Equipotential stripes of width $a$ and pitch $p$ on a thick anisotropic layer add to the uniform vertical resistance the specific resistance
\begin{equation}\label{eq:base}
R_{\rm sp}=R_*S_0,\qquad R_*=\frac{p}{\pi}\sqrt{\rho_x\rho_z},\qquad S_0=\ln\frac{1}{\sin[\pi a/(2p)]},
\end{equation}
where $\rho_x$ is the resistivity across the stripes and $\rho_z$ the resistivity downward. I want to drop the assumption that the stripe through which the current enters the layer is an equipotential. In a 4H-SiC junction-barrier Schottky diode whose p regions have a depth $d$, that stripe is the mouth of an n-type channel, and the metal lies a distance $d$ above it.

\subsection*{Model and conventions}

I take $x$ across the stripes and $z$ downward, with $z=0$ at the bottom of the p regions, and nothing varies along the stripes. The drift layer fills $0<z<t$ and ends on an equipotential held at zero. The channel occupies $|x|<a/2$, $-d<z<0$, and repeats with pitch $p$; the open fraction is $\epsilon=a/p$, with $0<\epsilon<1$. The p regions, together with their depletion layers, are insulating rectangles of fixed size that inject no holes, so $a$ and $d$ are the dimensions of the undepleted channel. The n material is uniform and ohmic, with principal axes along $x$ and $z$. I take the drop across the Schottky barrier to be uniform and leave it out of the resistance, which makes the top of the channel an equipotential at a voltage $V$. With $J$ the current density averaged over the pitch, the specific resistance is $R=V/J$.

Current conservation gives $\rho_x^{-1}\partial_x^2\phi+\rho_z^{-1}\partial_z^2\phi=0$ for the potential $\phi$. I stretch the depth by setting $\zeta=z\sqrt{\rho_z/\rho_x}$ and write $\bar\rho=\sqrt{\rho_x\rho_z}$, so that
\begin{equation}
\partial_x^2\phi+\partial_\zeta^2\phi=0,\qquad j_z=-\frac{1}{\bar\rho}\,\partial_\zeta\phi .
\end{equation}
The stretched lengths $t'=t\sqrt{\rho_z/\rho_x}$ and $d'=d\sqrt{\rho_z/\rho_x}$ obey $\bar\rho t'=\rho_z t$ and $\bar\rho d'=\rho_z d$.

My unknown is the distribution of current over the mouth. I write $j_z(x,0)=Jp\,f(x)$, where $f$ is even, vanishes under the p regions, and has unit integral over $|x|<a/2$. All integrals over $x$ below run over this interval.

\subsection*{Where the assumption enters}

The Fourier series of the current entering the layer is
\begin{equation}
j_z(x,0)=J\Big[1+2\sum_{n\ge1}f_n\cos\frac{2\pi nx}{p}\Big],\qquad f_n=\int f\cos\frac{2\pi nx}{p}\,dx .
\end{equation}
A harmonic $\cos kx$ of the potential that vanishes at the bottom varies with depth as $\sinh k(t'-\zeta)$, so its ratio of potential to current density at $z=0$ is $\bar\rho\tanh(kt')/k$. Adding the harmonics gives
\begin{equation}\label{eq:layer}
\phi(x,0)=J\rho_z t+JR_*\sum_{n\ge1}\frac{f_n}{n}\tanh\frac{2\pi nt'}{p}\,\cos\frac{2\pi nx}{p}.
\end{equation}
For a thick layer I replace the hyperbolic tangents by one, and I bound the effect of this replacement below. The sum is then the integral of $f$ against the kernel
\begin{equation}\label{eq:kernel}
\sum_{n\ge1}\frac{\cos n\theta\,\cos n\theta'}{n}=-\frac12\ln\big|2(\cos\theta-\cos\theta')\big|,\qquad \theta=\frac{2\pi x}{p}.
\end{equation}
Inside the mouth I introduce an angle $\psi$, with $|\psi|<\pi/2$, through $\sin(\pi x/p)=s\sin\psi$, where $s=\sin(\pi\epsilon/2)$. Then $\cos\theta=1-s^2+s^2\cos2\psi$, and the kernel becomes $-\ln s$ plus the same kernel in the angles $2\psi$ and $2\psi'$. Since $-\ln s=S_0$, the potential in the mouth is
\begin{equation}\label{eq:mouth}
\phi(x,0)=J\rho_z t+JR_*\Big[S_0+\sum_{m\ge1}\frac{b_m}{m}\cos2m\psi\Big],\qquad b_m=\int f\cos2m\psi\,dx .
\end{equation}

Up to here $f$ is arbitrary, and this is the step at which the assumption enters. A constant potential in the mouth requires every $b_m$ to vanish, which means $f\,dx=d\psi/\pi$, or
\begin{equation}
f=f_0(x)=\frac{\cos(\pi x/p)}{p\sqrt{s^2-\sin^2(\pi x/p)}} .
\end{equation}
What remains of \eqref{eq:mouth} is $\phi/J=\rho_z t+R_*S_0$, which proves \eqref{eq:base}.

\subsection*{Letting the mouth find its own potential}

The channel has insulating walls, so its harmonics are $\cos(2\pi mx/a)$, and its mean current density is $Jp/a$. The argument that led to \eqref{eq:layer}, with $p$ replaced by $a$ and $t$ by $d$, gives the drop along it:
\begin{equation}\label{eq:channel}
V-\phi(x,0)=J\rho_z d\,\frac{p}{a}+JR_*\sum_{m\ge1}\frac{g_m}{m}\tanh\frac{2\pi md'}{a}\,\cos\frac{2\pi mx}{a},
\end{equation}
with $g_m=\int f\cos(2\pi mx/a)\,dx$. The prefactor is again $R_*$, because the factor $p/a$ in the current density cancels the factor $a/p$ in the wavelength. For $d>0$, a flat potential in \eqref{eq:channel} requires every $g_m$ to vanish, that is, $f=1/a$. A flat potential in \eqref{eq:mouth} requires $f=f_0$. The two demands conflict, so the mouth of a channel of nonzero depth is not an equipotential.

To find the resistance I use Thomson's principle: in an ohmic conductor carrying a given total current between equipotential electrodes, the actual current distribution minimises the dissipation. I multiply \eqref{eq:mouth} and \eqref{eq:channel} by $Jpf$, integrate over the mouth and add, which gives the power per unit stripe length for a trial $f$. Its minimum is $J^2pR$, and therefore
\begin{equation}\label{eq:total}
R=\rho_z t+\rho_z d\,\frac{p}{a}+R_*\big[S_0+\Delta(d)\big],\qquad \Delta(d)=\min_f\big(A[f]+C_d[f]\big),
\end{equation}
where
\begin{equation}\label{eq:forms}
A[f]=\sum_{m\ge1}\frac{b_m^2}{m}=\sum_{n\ge1}\frac{f_n^2}{n}-S_0,\qquad C_d[f]=\sum_{m\ge1}\frac{g_m^2}{m}\tanh\frac{2\pi md'}{a}.
\end{equation}

With $\Delta$ left out, \eqref{eq:total} is the series sum of the uniform layer, the uniform channel and the spreading term \eqref{eq:base}. That sum is the resistance the cell would have with a perfectly conducting sheet laid across the mouth, so $R_*\Delta$ is the correction I am after. Both $A$ and $C_d$ are sums of squares, and for $d>0$ they cannot vanish together, so the correction is positive. It vanishes at $d=0$, and it cannot decrease with $d$, because each term of $C_d$ is nondecreasing in $d$.

\subsection*{The leading term, for a deep channel}

I first let $d'$ and $t'$ tend to infinity. In the plane of $w=\zeta+ix$, the half cell $0<x<p/2$ is then a strip whose width steps from $a/2$ to $p/2$. It has a re-entrant corner at $w=ia/2$ and a right-angled corner at $w=ip/2$. The Schwarz--Christoffel map onto it from the upper half of a $u$ plane is
\begin{equation}\label{eq:map}
\frac{dw}{du}=\frac{p}{2\pi u}\sqrt{\frac{u+\epsilon^2}{u+1}} .
\end{equation}
The positive real axis goes to the centre line $x=0$ and the negative real axis to the stepped boundary, with the re-entrant corner at $u=-\epsilon^2$ and the other corner at $u=-1$. Half circles around $u=0$ and $u=\infty$ give the widths $a/2$ and $p/2$. No current crosses either half of the real axis, so the flow in the $u$ plane is radial:
\begin{equation}\label{eq:pot}
\phi=\text{const}-\tfrac12JR_*\ln|u| .
\end{equation}
I have fixed the coefficient by requiring $\partial_\zeta\phi\to-J\bar\rho$ deep in the layer.

The substitution $y^2=(u+\epsilon^2)/(u+1)$ makes \eqref{eq:map} rational,
\begin{equation}
\frac{2\pi}{p}\frac{dw}{dy}=\frac{2}{1-y^2}+\frac{2\epsilon^2}{y^2-\epsilon^2},
\end{equation}
and the real part of the integral is
\begin{equation}\label{eq:depth}
\frac{2\pi\zeta}{p}=\ln\Big|\frac{1+y}{1-y}\Big|-\epsilon\ln\Big|\frac{y+\epsilon}{y-\epsilon}\Big| .
\end{equation}
The constant of integration is zero, since the right side vanishes at the two corners, $y=0$ and $y=\infty$, which lie at $\zeta=0$.

Deep in the layer, $u\to\infty$ and $1-y\simeq(1-\epsilon^2)/(2u)$. Far up the channel, $u\to0$ and $y-\epsilon\simeq(1-\epsilon^2)u/(2\epsilon)$. With $L=\ln[(1+\epsilon)/(1-\epsilon)]$, these two limits of \eqref{eq:depth} read
\begin{equation}
\ln|u|\simeq\frac{2\pi\zeta}{p}+\epsilon L-\ln\frac{4}{1-\epsilon^2}\qquad(\zeta\to+\infty),
\end{equation}
\begin{equation}
\ln|u|\simeq\frac{2\pi\zeta}{a}-\frac{L}{\epsilon}+\ln\frac{4\epsilon^2}{1-\epsilon^2}\qquad(\zeta\to-\infty).
\end{equation}
I evaluate the first at $\zeta=t'$ and the second at $\zeta=-d'$, and insert their difference in \eqref{eq:pot}. The terms linear in $\zeta$ reproduce $\rho_z t+\rho_z dp/a$, and the constants add $R_*S_\infty$, where
\begin{equation}
S_\infty=\frac{1+\epsilon^2}{2\epsilon}\,L-\ln\frac{4\epsilon}{1-\epsilon^2}.
\end{equation}
Comparison with \eqref{eq:total} gives the correction for a deep channel, $\Delta_\infty=S_\infty-S_0$:
\begin{equation}\label{eq:delta}
\Delta_\infty=\frac{1+\epsilon^2}{2\epsilon}\ln\frac{1+\epsilon}{1-\epsilon}-\ln\frac{4\epsilon}{1-\epsilon^2}+\ln\sin\frac{\pi\epsilon}{2}.
\end{equation}
The resistivities do not appear in it, so the relative correction $\Delta_\infty/S_0$ is set by the open fraction.

The correction $\Delta_\infty$ stays almost flat for narrow channels, where $S_0$ already falls steeply, and the two draw together as the channel widens. I plot both against $\epsilon$ on a logarithmic scale, for a deep channel on a thick layer. Their ratio, also shown, climbs from 3.5\% at $\epsilon=1/10$ to 54.4\% at $\epsilon=9/10$, so the equipotential assumption is least accurate where the spreading term is smallest.

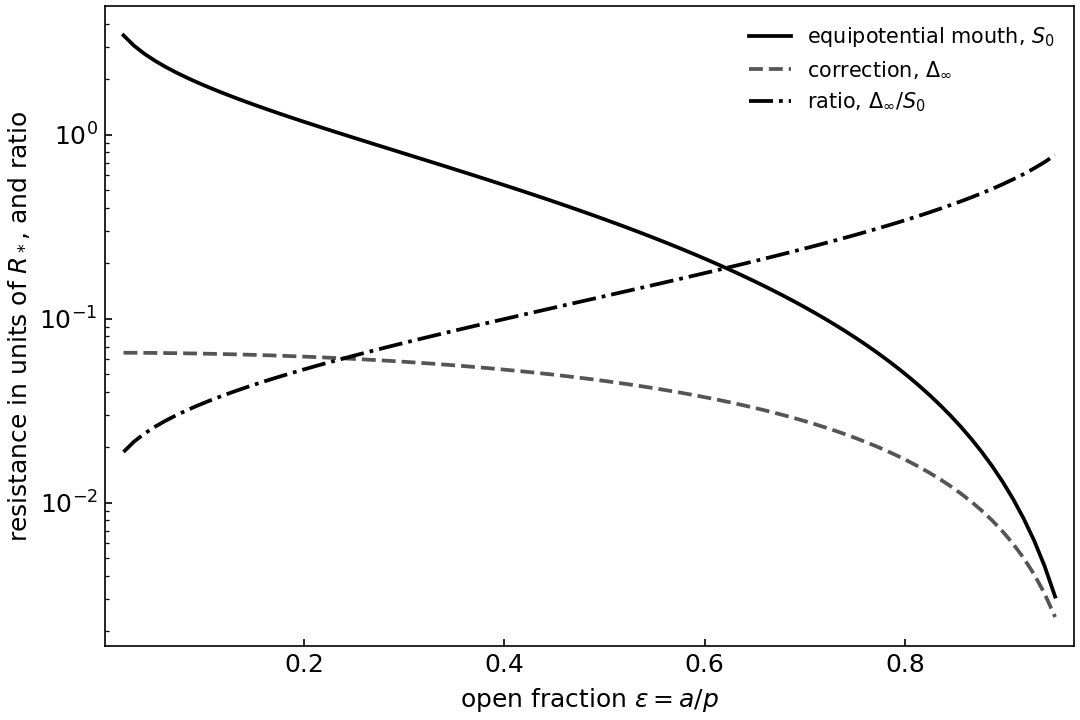

For narrow channels the logarithms of $\epsilon$ cancel, and $\Delta_\infty\to1+\ln(\pi/8)=0.0653$ while $S_0$ diverges. For narrow p regions, with $\delta=1-\epsilon\to0$, the expansions are $S_0\simeq\pi^2\delta^2/8$ and $S_\infty\simeq\frac12\delta^2[\ln(2/\delta)+\frac12]$. Both vanish, but their ratio grows logarithmically. Between these limits I get the following values, in which the correction falls from row to row while its share of the spreading term rises.

\begin{center}
\begin{tabular}{cccc}
$\epsilon$ & $S_0$ & $\Delta_\infty$ & $\Delta_\infty/S_0$ (\%)\\
\hline
$1/10$ & $1.86$ & $0.0645$ & $3.5$\\
$1/4$ & $0.961$ & $0.0604$ & $6.3$\\
$1/2$ & $0.347$ & $0.0459$ & $13.2$\\
$3/4$ & $0.0792$ & $0.0225$ & $28.5$\\
$9/10$ & $0.0124$ & $0.00674$ & $54.4$
\end{tabular}
\end{center}

The map also tells me how far the mouth departs from an equipotential. For $\epsilon=1/2$, setting $\zeta=0$ on the centre line in \eqref{eq:depth} gives $(1+y)^2(2y-1)=(1-y)^2(2y+1)$, so $y^2=1/3$ and $u=1/8$. The edge of the mouth has $|u|=1/4$, and \eqref{eq:pot} yields
\begin{equation}\label{eq:bow}
\phi(0,0)-\phi(a/2,0)=\tfrac12JR_*\ln2=JR_*S_0\qquad(\epsilon=1/2,\ d'\to\infty).
\end{equation}
At this open fraction the potential varies across the mouth of a deep channel by as much as the whole spreading drop $JR_{\rm sp}$.

\subsection*{Finite depth and finite thickness}

Each hyperbolic tangent in $C_d$ lies between $\tau=\tanh(2\pi d'/a)$ and one, so $\tau C_\infty\le C_d\le C_\infty$ for every $f$. Because $A\ge0$, I also have $\tau(A+C_\infty)\le A+C_d\le A+C_\infty$. Taking the minimum of each expression gives
\begin{equation}\label{eq:bracket}
\tau\,\Delta_\infty\le\Delta(d)\le\Delta_\infty,\qquad \tau=\tanh\Big(\frac{2\pi d}{a}\sqrt{\frac{\rho_z}{\rho_x}}\Big).
\end{equation}
Thus \eqref{eq:delta} is the leading term of the correction, and the relative remainder is at most $1-\tau<2\exp(-4\pi d'/a)$.

The same argument covers the thickness. Restoring the hyperbolic tangents of \eqref{eq:layer} multiplies each term $f_n^2/n$ in \eqref{eq:forms} by a factor between $\tanh(2\pi t'/p)$ and one. This lowers $S_0+\Delta$ by a fraction smaller than $2\exp(-4\pi t'/p)$.

\subsection*{Size in the diode}

For a model of the 4H-SiC diode I assume $\rho_z=0.6\ \Omega\,\mathrm{cm}$ and $\rho_x=0.75\ \Omega\,\mathrm{cm}$, and I assume the dimensions $p=4\ \mu\mathrm{m}$, $a=2\ \mu\mathrm{m}$, $d=0.6\ \mu\mathrm{m}$ and $t=10\ \mu\mathrm{m}$. The numbers that follow belong to this model and are not measured properties of the material.

The scale is $R_*=85.4\ \mu\Omega\,\mathrm{cm}^2$, and the open fraction is $1/2$. The stretched depth is $d'=0.537\ \mu\mathrm{m}$, so $\tau=0.934$, and \eqref{eq:bracket} confines $\Delta$ between $0.0428$ and $0.0459$. For the thickness, $4\pi t'/p=28.1$, which makes the effect of the thick-layer replacement less than a billionth of the correction.

To place $\Delta$ within its bounds I minimise $A+C_d$ numerically. By \eqref{eq:map}, the distance $r$ from the re-entrant corner scales as $|u+\epsilon^2|^{3/2}$, so the current density there scales as $r^{-1/3}$. I therefore take $f$ to be $(1-4x^2/a^2)^{-1/3}$ times an even polynomial of degree six. I sum the series in $f_n$ and $g_m$ to $80$ terms and add their leading asymptotic tails. For an infinitely deep channel this gives $0.0459$, in agreement with \eqref{eq:delta}, and for the assumed depth it gives $\Delta=0.0450$, inside the bounds.

The four terms of \eqref{eq:total} are then:

\begin{center}
\begin{tabular}{lc}
Term & Value ($\mu\Omega\,\mathrm{cm}^2$)\\
\hline
Uniform layer, $\rho_z t$ & $600.0$\\
Uniform channel, $\rho_z dp/a$ & $72.0$\\
Spreading from an equipotential mouth, $R_*S_0$ & $29.6$\\
Correction, $R_*\Delta$ & $3.8$\\
\hline
Total, $R$ & $705.4$
\end{tabular}
\end{center}

Dropping the equipotential assumption raises the spreading resistance of this cell by $13.0$\%, about an eighth, with bounds of $12.4$\% and $13.2$\% from \eqref{eq:bracket}. The correction makes up $0.54$\% of the total resistance. At a mean current density of $300\ \mathrm{A/cm^2}$ it contributes $1.2$ mV to an ohmic drop of $212$ mV.